\section*{Question}

A flat epoxy surface is seeded with catalyst from a tin--palladium colloid at rest. The colloid holds $c$ particles per unit volume, and each particle that reaches the surface stays there. The particles have diffusion coefficient $D$ and hydrodynamic radius $a$. The liquid has viscosity $\eta$ and absolute temperature $T$, and $k$ is the Boltzmann constant.

\begin{enumerate}
\item[(a)] Set up the diffusion problem for the particle concentration. (3 marks)
\item[(b)] Find the concentration profile. (6 marks)
\item[(c)] Find the rate of arrival per unit area. (2 marks)
\item[(d)] Find the number of bound particles per unit area, and confirm it by a count of the particles missing from the liquid. (4 marks)
\item[(e)] Find the time $t_N$ at which the bound density equals $N$. (2 marks)
\item[(f)] Express $t_N$ through $\eta$, $a$ and $T$. (5 marks)
\item[(g)] Evaluate $t_N$ for particles of diameter 2 nm at 300 K, with $c=100$ particles per $\mu\mathrm{m}^3$ and $N=2000$ particles per $\mu\mathrm{m}^2$. (3 marks)
\end{enumerate}

\section*{Premises and conventions}

The coordinate $x$ is the distance of a particle's centre from the plane that the centre occupies at contact with the surface. Contact therefore means $x=0$, and the liquid accessible to the centres is $x>0$. The concentration of free particles is $n(x,t)$, a number per unit volume. The bound density is $\Gamma(t)$, a number per unit area of the flat surface. Both are mean values, so fluctuations in the count are not described.

The derivation rests on these premises.

\begin{enumerate}
\item The liquid is at rest, and no external force acts on the particles during seeding. Transport is by diffusion.
\item The colloid is dilute: free particles do not influence one another, and they neither form nor merge. The coefficient $D$ is the same at every $x>0$ and at every time.
\item The surface is a plane without edges, and the liquid extends without bound in the direction of increasing $x$. Conditions are the same at all lateral positions, so $n$ depends on $x$ and $t$.
\item At $t=0$ the surface is bare and the concentration is $c$ throughout the liquid.
\item A particle is bound at the instant of contact and is never released. Bound particles do not hinder the capture of later ones.
\end{enumerate}

\section*{Solution}

\subsection*{(a) The diffusion problem}

Let $j(x,t)$ be the number of particles that cross unit area per unit time in the direction of increasing $x$. Fick's law for a constant diffusion coefficient is
\begin{equation}
j=-D\,\frac{\partial n}{\partial x}.
\label{fick}
\end{equation}
Consider the liquid between two planes $x_1$ and $x_2$, with $0<x_1<x_2$. Particles enter this layer through $x_1$ and leave it through $x_2$, and by premise 2 none are created or lost inside. Hence
\begin{equation}
\int_{x_1}^{x_2}\frac{\partial n}{\partial t}\,dx
=j(x_1,t)-j(x_2,t)
=-\int_{x_1}^{x_2}\frac{\partial j}{\partial x}\,dx .
\end{equation}
This holds for every choice of $x_1$ and $x_2$, so the two continuous integrands are equal at each point. Inserting \eqref{fick} gives
\begin{equation}
\frac{\partial n}{\partial t}=D\,\frac{\partial^2 n}{\partial x^2},
\qquad x>0,\quad t>0 .
\label{diff}
\end{equation}

The initial condition follows from premise 4:
\begin{equation}
n(x,0)=c,\qquad x>0 .
\label{initial}
\end{equation}

For the condition at the surface, first let capture take place at a finite rate $\kappa\,n(0,t)$ per unit area, where $\kappa$ has the dimension of a velocity. The concentration at contact is then the arrival rate divided by $\kappa$. Instantaneous capture is the limit $\kappa\to\infty$. At each $t>0$ the arrival rate stays finite in this limit, as part (c) confirms, and therefore
\begin{equation}
n(0,t)=0,\qquad t>0 .
\label{wall}
\end{equation}
Because the surface removes particles and no source exists, the concentration obeys $0\le n\le c$. The solution sought is thus bounded.

\subsection*{(b) The concentration profile}

\textbf{Extension to the whole line.} Define $n$ for negative $x$ by
\begin{equation}
n(-x,t)=-n(x,t).
\end{equation}
The values at negative $x$ are a mathematical aid and describe no particles. By \eqref{wall} the extended function is continuous at $x=0$ for every $t>0$. The reflection principle for the diffusion equation states that the odd extension of a solution that vanishes continuously on the plane $x=0$ also satisfies the equation on that plane. The extended function therefore obeys \eqref{diff} for all real $x$ and $t>0$. Its initial values are $c$ for $x>0$ and $-c$ for $x<0$.

\textbf{Solution as an integral.} Let
\begin{equation}
G(x,t)=\frac{1}{\sqrt{4\pi Dt}}\,
\exp\!\left(-\frac{x^2}{4Dt}\right).
\end{equation}
A bounded solution of the diffusion equation on the whole line that is continuous at a time $s>0$ is determined at later times by its values at $s$:
\begin{equation}
n(x,t)=\int_{-\infty}^{\infty}G(x-y,t-s)\,n(y,s)\,dy,
\qquad t>s .
\label{later}
\end{equation}
Now let $s\to0$ at fixed $t$. For $s<t/2$ the integrand is bounded in magnitude by
\begin{equation}
\frac{c}{\sqrt{2\pi Dt}}\,
\exp\!\left(-\frac{(x-y)^2}{4Dt}\right),
\end{equation}
since $t-s>t/2$ in the prefactor and $t-s\le t$ in the exponent. This bound does not depend on $s$ and has a finite integral over $y$. For each $y\neq0$ the factor $n(y,s)$ tends to its initial value. The dominated convergence theorem then allows the limit to be taken under the integral sign. With the negative half of the range rewritten by $y\to-y$, the result is
\begin{equation}
n(x,t)=c\int_0^\infty\left[G(x-y,t)-G(x+y,t)\right]dy .
\label{images}
\end{equation}
This argument also shows that the bounded solution is unique, because the right-hand side contains no free quantity.

\textbf{Evaluation.} Introduce the dimensionless distance
\begin{equation}
\xi=\frac{x}{2\sqrt{Dt}} .
\end{equation}
In the first term of \eqref{images} put $v=(y-x)/(2\sqrt{Dt})$, and in the second put $v=(y+x)/(2\sqrt{Dt})$. In both cases $dy=2\sqrt{Dt}\,dv$, which turns the prefactor into $1/\sqrt{\pi}$. The lower limits become $-\xi$ and $\xi$:
\begin{equation}
\frac{n}{c}=\frac{1}{\sqrt{\pi}}
\left[\int_{-\xi}^{\infty}e^{-v^2}dv-\int_{\xi}^{\infty}e^{-v^2}dv\right]
=\frac{1}{\sqrt{\pi}}\int_{-\xi}^{\xi}e^{-v^2}dv .
\end{equation}
The integrand is even, so the last integral is twice that from $0$ to $\xi$. With the definition
\begin{equation}
\operatorname{erf}\xi=\frac{2}{\sqrt{\pi}}\int_0^{\xi}e^{-v^2}dv
\end{equation}
the profile is
\begin{equation}
n(x,t)=c\,\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right).
\label{profile}
\end{equation}

\textbf{Verification.} From $\partial\xi/\partial t=-\xi/(2t)$ and $\partial\xi/\partial x=1/(2\sqrt{Dt})$ the derivatives are
\begin{equation}
\frac{\partial n}{\partial t}
=-\frac{c\,\xi}{\sqrt{\pi}\,t}\,e^{-\xi^2},
\qquad
\frac{\partial^2 n}{\partial x^2}
=-\frac{c\,\xi}{\sqrt{\pi}\,Dt}\,e^{-\xi^2}.
\end{equation}
Multiplying the second by $D$ reproduces the first, as \eqref{diff} requires. At $x=0$ the profile vanishes, as \eqref{wall} requires. For fixed $x>0$ and $t\to0$ the argument $\xi$ grows without bound and $\operatorname{erf}\xi\to1$, which gives \eqref{initial}.

\subsection*{(c) The rate of arrival}

Particles arrive in the direction of decreasing $x$. The arrival rate per unit area is therefore $J(t)=-j(0,t)$, and \eqref{fick} gives
\begin{equation}
J(t)=D\left.\frac{\partial n}{\partial x}\right|_{x=0}.
\end{equation}
The slope of the error function at zero is $2/\sqrt{\pi}$. By the chain rule,
\begin{equation}
\left.\frac{\partial n}{\partial x}\right|_{x=0}
=c\,\frac{2}{\sqrt{\pi}}\,\frac{1}{2\sqrt{Dt}}
=\frac{c}{\sqrt{\pi Dt}},
\end{equation}
and hence
\begin{equation}
J(t)=c\,\sqrt{\frac{D}{\pi t}} .
\label{rate}
\end{equation}
The rate is finite for every $t>0$. It falls as $t^{-1/2}$ because the depleted layer, whose thickness scales as $\sqrt{Dt}$, lowers the gradient at the surface.

\subsection*{(d) The bound density}

By premise 5 every arrival adds one bound particle and none is released, so $d\Gamma/dt=J$. By premise 4, $\Gamma(0)=0$. The rate \eqref{rate} diverges at $t=0$, so the integral is taken from a time $\varepsilon>0$ and the limit $\varepsilon\to0$ follows:
\begin{equation}
\Gamma(t)=c\sqrt{\frac{D}{\pi}}\,
\lim_{\varepsilon\to0}\int_{\varepsilon}^{t}\frac{ds}{\sqrt{s}}
=c\sqrt{\frac{D}{\pi}}\,
\lim_{\varepsilon\to0}2\left(\sqrt{t}-\sqrt{\varepsilon}\right).
\end{equation}
The limit exists, and
\begin{equation}
\Gamma(t)=2c\,\sqrt{\frac{Dt}{\pi}} .
\label{gamma}
\end{equation}

\textbf{Count of the missing particles.} Each bound particle has left the liquid, so $\Gamma$ must equal the total deficit per unit area. With $\operatorname{erfc}\xi=1-\operatorname{erf}\xi$ and $dx=2\sqrt{Dt}\,d\xi$,
\begin{equation}
\int_0^\infty (c-n)\,dx
=2c\sqrt{Dt}\int_0^\infty\operatorname{erfc}\xi\,d\xi .
\label{deficit}
\end{equation}
Integration by parts gives
\begin{equation}
\int_0^\infty\operatorname{erfc}\xi\,d\xi
=\Big[\xi\operatorname{erfc}\xi\Big]_0^\infty
+\frac{2}{\sqrt{\pi}}\int_0^\infty\xi\,e^{-\xi^2}d\xi .
\end{equation}
The bracket vanishes at the lower limit. At the upper limit it vanishes because, for $\xi\ge0$,
\begin{equation}
\operatorname{erfc}\xi
=\frac{2}{\sqrt{\pi}}\int_0^\infty e^{-(\xi+u)^2}du
\le e^{-\xi^2}\,\frac{2}{\sqrt{\pi}}\int_0^\infty e^{-u^2}du
=e^{-\xi^2}.
\end{equation}
The remaining integral equals $1/2$, so the integral of $\operatorname{erfc}\xi$ is $1/\sqrt{\pi}$. Equation \eqref{deficit} then gives $2c\sqrt{Dt/\pi}$, in agreement with \eqref{gamma}.

\subsection*{(e) The time to reach density $N$}

The function $\Gamma(t)$ in \eqref{gamma} starts at zero and increases without bound, so it takes each value $N>0$ at one time. Setting $\Gamma(t_N)=N$ and squaring both positive sides gives
\begin{equation}
N^2=\frac{4c^2D\,t_N}{\pi},
\end{equation}
and therefore
\begin{equation}
\boxed{\,t_N=\frac{\pi N^2}{4Dc^2}\,}
\label{time}
\end{equation}

The ratio $N/c$ is a length: it is the thickness of undisturbed colloid that contains $N$ particles per unit area. Equation \eqref{time} is $\pi/4$ times the square of this length divided by $D$, which has the dimension of time.

Two consequences follow. Half the target density is reached at $t_N/4$, since $t_N$ is proportional to $N^2$. Doubling the colloid concentration at fixed $D$ and $N$ divides the time by 4.

\subsection*{(f) The time in terms of viscosity and radius}

\textbf{Relation between diffusion and friction.} Consider the same kind of particles in a closed vessel at equilibrium, under a constant force of magnitude $F$ directed towards decreasing $x$. This force serves to determine $D$ and is absent during seeding. The potential energy of a particle is $U=Fx$. For a dilute colloid the Boltzmann distribution gives
\begin{equation}
n_{\mathrm{eq}}(x)=n_0\,e^{-Fx/kT},
\qquad
\frac{dn_{\mathrm{eq}}}{dx}=-\frac{F}{kT}\,n_{\mathrm{eq}} .
\label{boltz}
\end{equation}
Let $\zeta$ be the friction coefficient, defined as force divided by steady drift speed for slow motion. The force then produces a drift velocity $-F/\zeta$ along $x$. The total flux is the sum of the diffusive and drift parts, and at equilibrium it is zero:
\begin{equation}
-D\,\frac{dn_{\mathrm{eq}}}{dx}-\frac{F}{\zeta}\,n_{\mathrm{eq}}=0 .
\end{equation}
Inserting \eqref{boltz} and dividing by $F\,n_{\mathrm{eq}}$ yields $D/(kT)=1/\zeta$, which is the Einstein relation
\begin{equation}
D=\frac{kT}{\zeta}.
\end{equation}

\textbf{Friction and radius.} Stokes's law gives $\zeta=6\pi\eta a$ for a rigid sphere of radius $a$ that moves slowly and steadily through an unbounded Newtonian liquid, with no slip at its surface. The hydrodynamic radius of a particle is defined as the radius $a$ for which this expression gives its friction coefficient. Hence
\begin{equation}
D=\frac{kT}{6\pi\eta a}.
\label{se}
\end{equation}
By premise 2 this value is used up to contact, so any change of friction close to the surface is left out of the model.

\textbf{Substitution.} Since $1/D=6\pi\eta a/(kT)$, equation \eqref{time} becomes
\begin{equation}
t_N=\frac{\pi N^2}{4c^2}\,\frac{6\pi\eta a}{kT}
=\frac{6\pi^2}{4}\,\frac{\eta a N^2}{kT\,c^2},
\end{equation}
that is,
\begin{equation}
\boxed{\,t_N=\frac{3\pi^2\,\eta\,a\,N^2}{2\,kT\,c^2}\,}
\label{final}
\end{equation}
At fixed $N$, $c$, $\eta$ and $T$, the time is proportional to the hydrodynamic radius.

\subsection*{(g) Numerical illustration}

The calculation treats a model colloid. Its viscosity is assumed to be $\eta=0.001\ \mathrm{Pa\,s}$, and the hydrodynamic radius is assumed to be half the particle diameter, $a=1\ \mathrm{nm}$. The epoxy enters as a plane that captures according to premise 5. The resulting time belongs to this model.

From \eqref{se}, the diffusion coefficient at 300 K is
\begin{equation}
D=220\ \mu\mathrm{m}^2/\mathrm{s}.
\end{equation}
The undisturbed colloid that contains the required particles has the thickness
\begin{equation}
\frac{N}{c}=20\ \mu\mathrm{m}.
\end{equation}
Equation \eqref{time}, or equivalently \eqref{final}, then gives
\begin{equation}
t_N=1.43\ \mathrm{s}.
\end{equation}
Half the target density is reached after 0.357 s.

How far into the liquid does the depletion reach by the time the target density is attained? The plot shows the profile \eqref{profile} at three times up to $t_N$, for particles of diameter 2 nm at 300 K with $c=100$ particles per $\mu\mathrm{m}^3$ and $\eta=0.001\ \mathrm{Pa\,s}$. The depleted layer thickens with time and at $t_N$ extends well beyond the thickness $N/c$, at which 57.5 particles per $\mu\mathrm{m}^3$ still remain in the liquid.

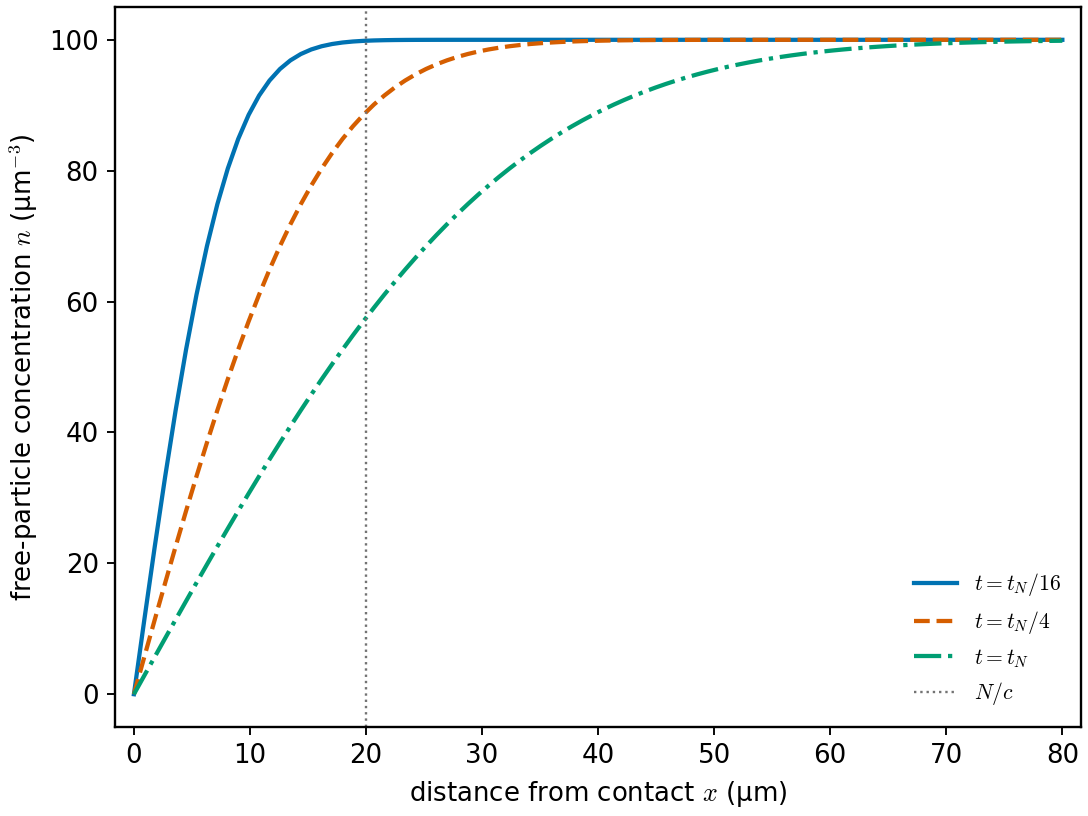

The size of the particles also bounds the area that premise 5 treats as open although it is obstructed. Let the particles be hard spheres of diameter $d=2a$ resting on the plane. Two such spheres cannot have centres closer than $d$, so each bound particle bars later centres from a disc of area $\pi d^2$. The barred fraction of the plane is at most the sum of these areas per unit area, $\pi d^2N$, whether or not the discs overlap. At the target density this bound is 2.51 percent.